# Inverse response of the differential weight signal in Czochralski pulling

A crystal pulled from a melt hangs from a load cell that reads the downward force $F$. The differential weight signal is $\dot F=dF/dt$. We derive the linear transfer from the crystal radius to $\dot F$, locate its zeros, and find the condition under which a growing radius first lowers the signal.

## 1. Premises and conventions

Heights are measured upward from the flat melt surface far from the crystal. The triple line is the circle where crystal, melt and gas meet. The meniscus angle $\alpha$ is the angle between the downward vertical and the meniscus tangent at the triple line, positive when the meniscus flares outward. Angles are in radians, a dot is a time derivative, and $g$ is the gravitational acceleration.

- **P1.** Crystal and meniscus are axisymmetric. The solid–liquid interface is a flat horizontal disc of radius $R(t)$ at height $h(t)$, and the meniscus is attached to its edge.
- **P2.** The pull rate $v>0$ and the melt level are constant. The melt is wide enough for its surface to become flat far from the crystal.
- **P3.** The melt is hydrostatic, and the meniscus has its equilibrium shape at each instant. Inertia, viscous forces and the gas density are set to zero. The densities $\rho_l$ of the liquid and $\rho_s$ of the solid and the surface tension $\gamma$ are constants. We write $\Delta\rho=\rho_l-\rho_s$.
- **P4.** The newly grown side surface meets the meniscus tangent at a constant growth angle $\alpha_0$, with $0\le\alpha_0<\pi/2$. It is therefore inclined outward from the downward vertical by $\alpha-\alpha_0$. The growth rate $v_g$ is positive and finite.
- **P5.** The equilibrium height is a smooth function $h(R,\alpha)$, with partial derivatives $h_R$ and $h_\alpha$, and $h_\alpha<0$. Section 2 obtains this function for a wide crystal.
- **P6.** Deviations from steady cylindrical growth are kept to first order.

**Kinematics.** The seed rises at the rate $v$ and the interface at the rate $\dot h$. The crystal length $L$ is the distance between them, so

$$v_g=\dot L=v-\dot h. \tag{1}$$

By P4 the radius changes with length as $dR/dL=\tan(\alpha-\alpha_0)$. Multiplying by $\dot L$,

$$\dot R=(v-\dot h)\tan(\alpha-\alpha_0). \tag{2}$$

Steady growth has constant $R$ and $h$, hence $v_g=v$ and $\alpha=\alpha_0$.

## 2. The meniscus

Describe the meridian of the meniscus by its radius $r$ and height $z$ as functions of the arc length $\sigma$, counted from the triple line. Let $\varphi$ be its slope angle below the horizontal:

$$\frac{dr}{d\sigma}=\cos\varphi,\qquad \frac{dz}{d\sigma}=-\sin\varphi .$$

At the triple line $r=R$, $z=h$ and $\varphi=\pi/2-\alpha$. The flat far surface of P2 means $z\to0$ and $r\sin\varphi\to0$.

By P3 the pressure in the liquid at height $z$ lies below the gas pressure by $\rho_l g z$. The Young–Laplace law equates this deficit to $\gamma$ times the sum of the principal curvatures, which are $-d\varphi/d\sigma$ in the meridian and $-\sin\varphi/r$ around the axis. With the capillary length $\ell=\sqrt{\gamma/(\rho_l g)}$,

$$-\frac{d\varphi}{d\sigma}-\frac{\sin\varphi}{r}=\frac{z}{\ell^2}. \tag{3}$$

**Height for $R\gg\ell$.** Since $d\varphi/d\sigma=-\sin\varphi\,d\varphi/dz$, equation (3) reads

$$\sin\varphi\,\frac{d\varphi}{dz}=\frac{z}{\ell^2}+\frac{\sin\varphi}{r}.$$

Put $\psi=\pi/4-\alpha/2$, so that $\varphi=2\psi$ at the triple line. Integrate from $z=0$ to $z=h$ and use $1-\cos2\psi=2\sin^2\psi$:

$$2\sin^2\psi=\frac{h^2}{2\ell^2}+\int_0^h\frac{\sin\varphi}{r}\,dz. \tag{4}$$

The last term is of order $\ell/R$. At zeroth order it drops out, and the same integration, stopped at any point of the meridian, gives the profile $z=2\ell\sin(\varphi/2)$. To obtain the last term at first order, insert this profile and set $r=R$:

$$\frac{\ell}{R}\int_0^{2\psi}\sin\varphi\,\cos\frac{\varphi}{2}\,d\varphi=\frac{4\ell}{3R}\left(1-\cos^3\psi\right).$$

Solve (4) for $h$ and expand the square root to first order in $\ell/R$:

$$h(R,\alpha)=2\ell\sin\psi-\frac{2\ell^2}{3R}\,\frac{1-\cos^3\psi}{\sin\psi}. \tag{5}$$

Because $\partial/\partial\alpha=-\tfrac12\,\partial/\partial\psi$, the leading term gives $h_\alpha=-\ell\cos\psi<0$, in agreement with P5: a meniscus that flares more is lower. At $\alpha=0$, where $\psi=\pi/4$, equation (5) and its derivatives give

$$h=\sqrt2\,\ell-\frac{(2\sqrt2-1)\ell^2}{3R},\qquad h_R=\frac{(2\sqrt2-1)\ell^2}{3R^2},\qquad h_\alpha=-\frac{\ell}{\sqrt2}+\frac{(2-\sqrt2)\ell^2}{3R}. \tag{6}$$

Sections 3 to 7 use P5 and hold for any such function $h(R,\alpha)$. Equation (6) enters in the numerical illustration.

## 3. The force on the load cell

Take the crystal as a free body. The load cell balances three downward forces.

1. The weight $\rho_s gV_s$, where the solid volume obeys $\dot V_s=\pi R^2v_g$.
2. The pressure force. A uniform gas pressure over the closed surface of the crystal has no resultant. On the interface the pressure is lower by $\rho_l gh$, which leaves the downward force $\pi R^2\rho_l gh$.
3. The pull of the meniscus. It acts along the tangent with the force $\gamma$ per unit length of the triple line, and its downward resultant is $2\pi R\gamma\cos\alpha$.

Up to the constant weight of the seed holder,

$$F=\rho_s gV_s+M,\qquad M=\pi\rho_l gR^2h+2\pi\gamma R\cos\alpha. \tag{7}$$

**Meaning of $M$.** Equation (3) implies

$$\frac{d}{d\sigma}(r\sin\varphi)=r\cos\varphi\left(\frac{d\varphi}{d\sigma}+\frac{\sin\varphi}{r}\right)=-\frac{rz}{\ell^2}\frac{dr}{d\sigma}.$$

Integrating from the triple line to the flat surface and multiplying by $2\pi\gamma$ gives

$$\rho_l g\int 2\pi rz\,dr=2\pi\gamma R\cos\alpha .$$

The second term of $M$ is thus the weight of the raised liquid around the crystal. The first is the weight of the column beneath it. So $M$ is the weight of all the liquid lifted above the melt level.

Differentiate (7) and use (1):

$$\dot F=\pi\rho_s gR^2\,(v-\dot h)+\dot M. \tag{8}$$

In steady growth $\dot F=\pi\rho_s gR^2v$, which increases with the radius.

## 4. The linear transfer

From here on $R$, $h$, $h_R$ and $h_\alpha$ denote steady values, taken at $\alpha=\alpha_0$. The deviations are $\delta R$, $\delta h$, $\delta\alpha$ and $\delta v_g$, and the deviation of the signal is

$$y=\dot F-\pi\rho_s gR^2v .$$

**Step 1: angle.** In (2) the tangent is already of first order, so its product with $\delta\dot h$ is of second order and is dropped by P6:

$$\delta\alpha=\frac{\delta\dot R}{v}. \tag{9}$$

**Step 2: height.** By P5, $\delta h=h_R\,\delta R+h_\alpha\,\delta\alpha$. With (9) and $h_\alpha=-|h_\alpha|$,

$$\delta h=h_R\,\delta R-\frac{|h_\alpha|}{v}\,\delta\dot R. \tag{10}$$

**Step 3: lifted liquid.** The differential of $M$ in (7) is

$$\delta M=\left(2\pi\rho_l gRh+2\pi\gamma\cos\alpha_0\right)\delta R+\pi\rho_l gR^2\,\delta h-2\pi\gamma R\sin\alpha_0\,\delta\alpha .$$

**Step 4: signal.** Linearising (8) gives

$$y=2\pi\rho_s gRv\,\delta R-\pi\rho_s gR^2\,\delta\dot h+\delta\dot M .$$

Insert Step 3. The two terms in $\delta\dot h$, one from the solid and one from the liquid, combine into one that carries the density difference:

$$y=2\pi\rho_s gRv\,\delta R+\left(2\pi\rho_l gRh+2\pi\gamma\cos\alpha_0\right)\delta\dot R+\pi\Delta\rho\,gR^2\,\delta\dot h-2\pi\gamma R\sin\alpha_0\,\delta\dot\alpha .$$

**Step 5: elimination.** The time derivatives of (9) and (10) express $\delta\dot\alpha$ and $\delta\dot h$ through the radius. Each brings in $\delta\ddot R$, and

$$y=b_0\,\delta R+b_1\,\delta\dot R+b_2\,\delta\ddot R, \tag{11}$$

with

$$b_0=2\pi R\rho_s gv, \tag{12}$$

$$b_1=2\pi R\rho_l gh+2\pi\gamma\cos\alpha_0+\pi R^2\Delta\rho\,g\,h_R, \tag{13}$$

$$b_2=-\frac{\pi R}{v}\Big[(\rho_l-\rho_s)\,gR\,|h_\alpha|+2\gamma\sin\alpha_0\Big]. \tag{14}$$

**Step 6: transform.** Let growth be steady for $t<0$. A finite growth rate keeps $h$ and $R$ continuous, by (1) and (2). Equation (10) then makes $\delta\dot R$ continuous as well, so $\delta R(0)=\delta\dot R(0)=0$. With the Laplace transform $\hat f(s)=\int_0^\infty f(t)\,e^{-st}\,dt$, integration by parts leaves no boundary terms, and

$$\hat y(s)=G(s)\,\widehat{\delta R}(s),\qquad G(s)=b_0+b_1s+b_2s^2. \tag{15}$$

The growth rate has been eliminated through (1). Under P1 to P6, relation (15) therefore holds whatever thermal disturbance moves the radius.

## 5. The zeros

By (12), $b_0>0$. By (14), $b_2<0$ is equivalent to

$$(\rho_l-\rho_s)\,gR\,|h_\alpha|+2\gamma\sin\alpha_0>0. \tag{16}$$

Suppose (16) holds. The discriminant $b_1^2+4b_0|b_2|$ of $G$ is positive, so both zeros are real. Their product $b_0/b_2$ is negative, so they have opposite signs, whatever the sign of $b_1$:

$$s_\pm=\frac{b_1\pm\sqrt{b_1^2+4b_0|b_2|}}{2|b_2|},\qquad s_-<0<s_+ . \tag{17}$$

**Result.** At constant pull rate and melt level, and under condition (16), the transfer from radius to $\dot F$ has one zero in the right half-plane and one in the left:

$$G(s)=b_0\left(1-\frac{s}{s_+}\right)\left(1+\frac{s}{|s_-|}\right).$$

Three consequences follow.

- **Two sources.** A melt denser than its solid makes the first term of (16) positive. A positive growth angle makes the second term positive. Either gives the zero $s_+$ when the other term vanishes. For $\alpha_0=0$, condition (16) reduces to $\rho_l>\rho_s$.
- **The opposite case.** Let $b_1>0$. If $b_2>0$, the zeros have a positive product and a negative sum, so both lie in the left half-plane. If $b_2=0$, the single zero $-b_0/b_1$ is negative.
- **Scaling with pull rate.** At fixed $R$, $b_0\propto v$, $b_1$ is independent of $v$, and $b_2\propto1/v$. Hence $G/v$ depends on $s$ and $v$ through the ratio $s/v$, and $s_\pm\propto v$. The grown length $v/s_+$ is independent of the pull rate.

## 6. Inverse response

Call the response *inverse* if $y$ takes, for some time, the sign opposite to its final value. Assume (16) throughout this section.

**A sum rule.** Let $\delta R$ and its first two derivatives be bounded, so that their transforms converge for every $s>0$. Evaluate (15) at $s=s_+$, where $G$ vanishes:

$$\int_0^\infty y(t)\,e^{-s_+t}\,dt=0. \tag{18}$$

Now let the radius settle at a larger value, $\delta R\to\Delta R>0$, with its derivatives tending to zero. By (11) the signal tends to $y_\infty=b_0\,\Delta R>0$, so late times contribute a positive amount to (18). The weight $e^{-s_+t}$ is positive, so $y$ must be negative during some earlier interval. Every such change of radius, however slow, gives an inverse response.

**The first instant.** From (1) and (10),

$$\delta v_g=-\delta\dot h=-h_R\,\delta\dot R+\frac{|h_\alpha|}{v}\,\delta\ddot R .$$

Let the growth rate jump by $u_0>0$ at $t=0$. Since $\delta\dot R(0)=0$, the radius starts with the acceleration $\delta\ddot R(0^+)=vu_0/|h_\alpha|>0$: the crystal begins to widen. In (11) the first two terms vanish at that instant, which leaves

$$y(0^+)=\frac{b_2v}{|h_\alpha|}\,u_0=-\left[\pi R^2\Delta\rho\,g+\frac{2\pi R\gamma\sin\alpha_0}{|h_\alpha|}\right]u_0<0. \tag{19}$$

The two terms can be read off from (7). The interface descends at the rate $u_0$, so the solid gains extra weight at the rate $\pi R^2\rho_s gu_0$, while the liquid column loses weight at the rate $\pi R^2\rho_l gu_0$. Their difference is the first term. The sinking meniscus also tilts outward, at the rate $\dot\alpha=u_0/|h_\alpha|$, which reduces the vertical pull $2\pi R\gamma\cos\alpha$. This is the second term, and it vanishes for $\alpha_0=0$ because the cosine is stationary there.

## 7. Heater step and feedback

**Heat balance.** With the latent heat $\Lambda$ per unit mass, the Stefan condition at the interface is $\rho_s\Lambda v_g=q_s-q_l$. Here $q_s$ is the heat flux conducted into the crystal and $q_l$ the flux supplied by the melt. We add one premise.

- **P7.** Both fluxes are smooth functions of the instantaneous radius, meniscus height and heater setting. At a fixed heater setting, steady growth is asymptotically stable.

Linearising the Stefan condition gives

$$\delta v_g=k_R\,\delta R+k_h\,\delta h+u,$$

where $k_R$ and $k_h$ are constants and $u$ is the change in growth rate caused directly by the heater. Equation (1) then becomes $(s+k_h)\widehat{\delta h}+k_R\widehat{\delta R}=-\hat u$. Insert the transform of (10) and solve for the radius:

$$\widehat{\delta R}=\frac{v}{|h_\alpha|}\,\frac{\hat u}{D(s)},\qquad \hat y=\frac{v}{|h_\alpha|}\,\frac{G(s)}{D(s)}\,\hat u, \tag{20}$$

$$D(s)=s^2+d_1s+d_0,\qquad d_1=k_h-\frac{vh_R}{|h_\alpha|},\qquad d_0=-\frac{v\,(k_R+k_hh_R)}{|h_\alpha|}.$$

Stability in P7 means $d_1>0$ and $d_0>0$. Both roots of $D$ then lie in the left half-plane, and neither can cancel $s_+$. The transfer from heater to signal keeps the right-half-plane zero, whereas the transfer from heater to radius has no finite zero.

**Step response.** Take the critically damped case $D=(s+1/\tau)^2$ and a step $u=u_0$ at $t=0$. With $\xi=t/\tau$, the inverse transform of (20) is

$$\delta R=\Delta R\left[1-(1+\xi)\,e^{-\xi}\right],\qquad \Delta R=\frac{v\tau^2u_0}{|h_\alpha|}. \tag{21}$$

Its derivatives are

$$\delta\dot R=\frac{\Delta R}{\tau}\,\xi e^{-\xi},\qquad \delta\ddot R=\frac{\Delta R}{\tau^2}\,(1-\xi)\,e^{-\xi}.$$

For $u_0>0$ the radius rises monotonically. By (9) the angle deviation peaks at $\xi=1$, with the value $\Delta R/(e\,v\tau)$. Substitution in (11) gives

$$\frac{y}{y_\infty}=1+\big[(p_2-1)+(p_1-p_2-1)\,\xi\big]e^{-\xi},\qquad p_1=\frac{b_1}{b_0\tau},\quad p_2=\frac{b_2}{b_0\tau^2}. \tag{22}$$

Under (16) this ratio starts at $p_2<0$ and tends to 1. Its derivative is $e^{-\xi}$ times a linear function of $\xi$, so it has at most one extremum. It therefore crosses zero once, at a time we call $t_0$.

**Gain limit.** Assume (16) and $b_1>0$, and feed the signal back to the heater as $u=-Ky$ with $K>0$. This sign opposes a steady error in radius. By (20) the closed-loop poles solve $D+KvG/|h_\alpha|=0$, that is,

$$\left(1-\frac{Kv|b_2|}{|h_\alpha|}\right)s^2+\left(d_1+\frac{Kvb_1}{|h_\alpha|}\right)s+\left(d_0+\frac{Kvb_0}{|h_\alpha|}\right)=0 .$$

The last two coefficients are positive. The first changes sign at

$$K_c=\frac{|h_\alpha|}{v\,|b_2|}. \tag{23}$$

For $K<K_c$ all three coefficients are positive and the loop is stable. For $K>K_c$ the product of the roots is negative, so one pole is real and positive. As $K\to\infty$ the equation tends to $G=0$, and this pole tends to $s_+$.

The same limit follows from (11). Holding $y=0$ leaves $\delta R=C_+e^{s_+t}+C_-e^{s_-t}$, with constants $C_\pm$ set by the initial state. A constant signal is thus compatible with a radius error that doubles in the time $\ln2/s_+$.

## 8. Numerical illustration

Consider a hypothetical silicon melt whose growth angle is set to zero, so that the density term of (16) acts alone. The material parameters are assumed round values, and the results belong to this model.

- Assumed: $\alpha_0$ = 0, $\rho_l$ = 2500 kg/m³, $\rho_s$ = 2300 kg/m³, $\gamma$ = 0.7 N/m, and a critically damped thermal response with $\tau$ = 300 s.
- Conditions: $R$ = 100 mm, $v$ = 0.02 mm/s, $g$ = 9.81 m/s², and a heater step with $u_0/v$ = 0.02.

**Meniscus.** The capillary length is $\ell$ = 5.34 mm, so the expansion parameter is $\ell/R$ = 0.0534. Equation (6) gives $h$ = 7.38 mm, $h_R$ = 0.00174 and $h_\alpha$ = −3.72 mm per radian.

**Coefficients.** Equations (12) to (14) give

- $b_0$ = 0.284 N/(m s),
- $b_1$ = 118 N/m,
- $b_2$ = −1.15 × 10⁴ N s/m.

**Zeros.** Since $b_2<0<b_0$, equation (17) applies, with $s_+$ = 0.0123 s⁻¹ and $s_-$ = −0.00201 s⁻¹. The right-half-plane zero corresponds to the time $1/s_+$ = 81.2 s and to the grown length $v/s_+$ = 1.62 mm. At constant signal, a radius error in the growing mode doubles in 56.3 s.

**Step response.** By (21) the radius grows by $\Delta R$ = 0.193 mm, and the angle deviation peaks at 0.0119 rad. At the first instant the solid gains extra weight at 2.84 × 10⁻⁴ N/s, while the liquid column loses weight at 3.08 × 10⁻⁴ N/s. The net jump (19) is $y(0^+)$ = −2.47 × 10⁻⁵ N/s, against the final value $y_\infty$ = 5.48 × 10⁻⁵ N/s. With $p_1$ = 1.39 and $p_2$ = −0.450, equations (21) and (22) give the course in time:

| $t/\tau$ | $t$ (s) | $\delta R/\Delta R$ | $y/y_\infty$ |
|---|---|---|---|
| $0^+$ | 0 | 0 | -0.450 |
| 1/10 | 30 | 0.005 | -0.236 |
| 1/2 | 150 | 0.090 | 0.375 |
| 1 | 300 | 0.264 | 0.776 |
| 2 | 600 | 0.594 | 1.031 |
| 5 | 1500 | 0.960 | 1.019 |

The signal stays below its old steady value until $t_0$ = 68.7 s, although the crystal is widening throughout this interval.

The deviations of radius and signal, each divided by its final value, are plotted against $t/\tau$ from (21) and (22), for the parameters above with $\tau$ = 300 s. The radius rises monotonically, whereas $y/y_\infty$ jumps to -0.450, crosses zero at $t_0/\tau$ = 0.229 and overshoots slightly before it settles. The third curve is the signal with $\rho_s$ raised to $\rho_l$ and the other parameters unchanged: it starts from zero and never turns negative.

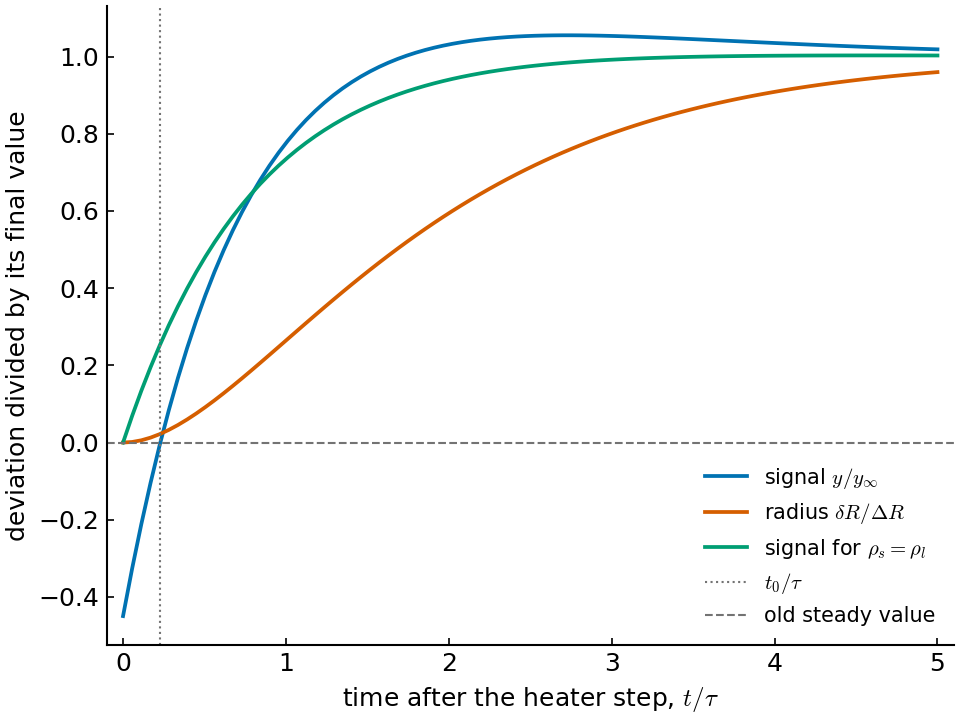

**Feedback.** For $\alpha_0=0$, equation (23) becomes $K_c=1/(\pi R^2\Delta\rho\,g)$ = 0.0162 m/N. The static loop gain $Ky_\infty/u_0$ of a stable proportional loop is therefore bounded by $1/|p_2|$ = 2.22.

Setting $\rho_s=\rho_l$ in this model makes $b_2$ vanish and removes both the jump (19) and the zero $s_+$. The inverse response found here is caused by the replacement of liquid with a lighter solid as the interface descends.